# Hysteresis energy of a solder joint loaded through an elastic assembly

At a fixed imposed displacement range, raising the yield stress of a joint that continues to yield in each cycle widens its stress range but narrows its plastic strain range. The smallest model containing both effects has one slider, one spring and one internal variable.

## Model and conventions

A joint of height $h$ and area $A$ carries a uniform shear stress $\tau$. Its shear modulus is $G$, and its plastic shear strain is $p$. The surrounding assembly is a linear spring of stiffness $k_a$ in series with it. The displacement $u$ imposed across both is

$$u = h\left(\frac{\tau}{G}+p\right)+\frac{A\tau}{k_a}.$$

With the total strain defined as $e=u/h$, this becomes

$$\tau=K(e-p),\qquad \frac1K=\frac1G+\frac{A}{k_a h}.$$

Thus $K$ is a stress per unit total strain, and it includes the joint's own elasticity.

The joint is elastic-perfectly plastic and rate-independent, with the same yield stress $y$ in both directions: $|\tau|\le y$, $p$ grows only at $\tau=y$, and $p$ falls only at $\tau=-y$. The strain $e$ moves monotonically back and forth between $e_-$ and $e_+$, with full range $D=e_+-e_-$. Temperature and all parameters stay constant.

## Solving the cycle

The yield condition confines the slip to

$$e-\frac yK\le p\le e+\frac yK.$$

Take $D>2y/K$. At $e_+$ the slip is at least $e_+-y/K$, which exceeds $e_-+y/K$. The return to $e_-$ therefore forces reverse yielding, and the next rise forces forward yielding:

$$p_-=e_-+\frac yK,\qquad p_+=e_+-\frac yK.$$

The plastic strain range is

$$\Delta p=p_+-p_-=D-\frac{2y}{K}.$$

Forward flow dissipates $y\,\Delta p$ per unit joint volume, and reverse flow dissipates $(-y)(-\Delta p)$. Hence

$$\boxed{W=2y\left(D-\frac{2y}{K}\right)\quad\text{for } D>\frac{2y}{K}}$$

The energy per joint is $AhW$. Neither the initial slip nor the mean strain enters the dissipation of the repeating cycle.

If $D\le2y/K$, the allowed slip intervals at the two ends overlap. Once both ends have been visited, $p$ lies in the overlap and stays there, so $W=0$.

## The upper bound

Completing the square gives, on the yielding branch,

$$W=\frac{KD^2}{4}-\frac4K\left(y-\frac{KD}{4}\right)^2.$$

At fixed $D$ and $K$, the dissipation therefore never exceeds $W_{\max}=KD^2/4$, reached at $y=KD/4$. The elastic branch, with $W=0$, also obeys the bound. At the maximum, half of the imposed strain range is plastic.

## Two joints with numbers

The two joints below are models labelled SnPb and SnAgCu. Their assumed yield stresses are 20 MPa and 40 MPa. Both have the assumed values $G=$ 10 GPa, $h=$ 100 µm, $A=$ 0.05 mm² and $k_a=$ 2000 N/mm, which give $K=$ 2.86 GPa.

Each joint is cycled at two imposed displacement ranges $U=hD$. For comparison with the boxed formula, the loop is also integrated directly under $e=(D/2)\cos\theta$. On the falling half,

$$\tau=\max\left[-y,\;y-K\left(\frac D2-e\right)\right].$$

The rising half has the opposite stress at the opposite strain and contributes equal work. The spring returns its stored energy over a closed cycle, so the loop work $\oint\tau\,de$ equals the plastic dissipation.

| $U$ (µm) | Model joint | $\Delta p$ (%) | Loop integral (MJ/m³) | Boxed formula (MJ/m³) | $W/W_{\max}$ |
|---|---|---|---|---|---|
| 3.5 | SnPb | 2.10 | 0.840 | 0.840 | 0.960 |
| 3.5 | SnAgCu | 0.700 | 0.560 | 0.560 | 0.640 |
| 6 | SnPb | 4.60 | 1.84 | 1.84 | 0.716 |
| 6 | SnAgCu | 3.20 | 2.56 | 2.56 | 0.996 |

The loop integral reproduces the general formula in all four cases. The order of the two joints reverses between the smaller and the larger displacement.

## Why the order reverses

Let $y_1<y_2$ be the two yield stresses. When both joints yield and share the same $K$ and $D$,

$$W_2-W_1=2(y_2-y_1)\left[D-\frac{2(y_1+y_2)}{K}\right].$$

The dissipations are equal at

$$U_\times=\frac{2h(y_1+y_2)}{K},$$

which is 4.20 µm for this pair. Below $U_\times$, the lower-yield joint dissipates more whenever it yields; above it, the higher-yield joint does.

The imposed displacement range $U$ is varied for the two model joints, with yield stresses of 20 MPa (SnPb) and 40 MPa (SnAgCu), at fixed $K=$ 2.86 GPa and $h=$ 100 µm. The SnAgCu model starts to dissipate at a larger displacement, but its line is steeper and crosses that of the SnPb model at $U_\times$. Each line touches the bound $W_{\max}$ at a single point.

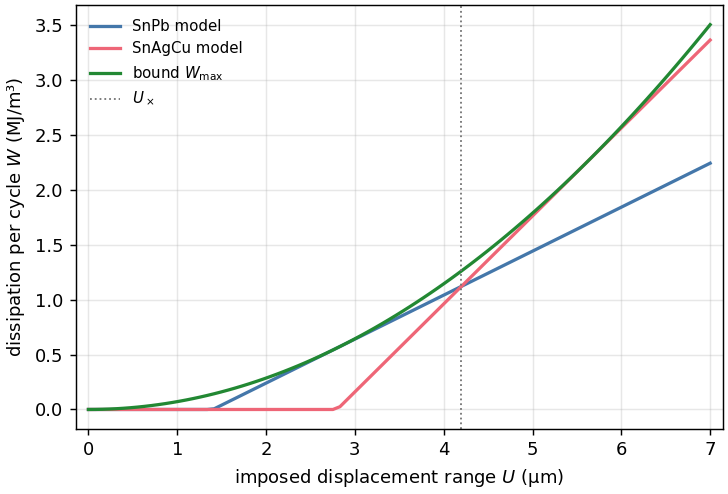

The bound gives the same ordering. On the yielding branch $W$ is a parabola in $y$ centred on $KD/4$, so the yield stress nearer this centre gives the larger dissipation. The centre lies at 25 MPa for the smaller displacement, nearer the SnPb model's yield stress. It lies at 42.9 MPa for the larger one, nearer the SnAgCu model's.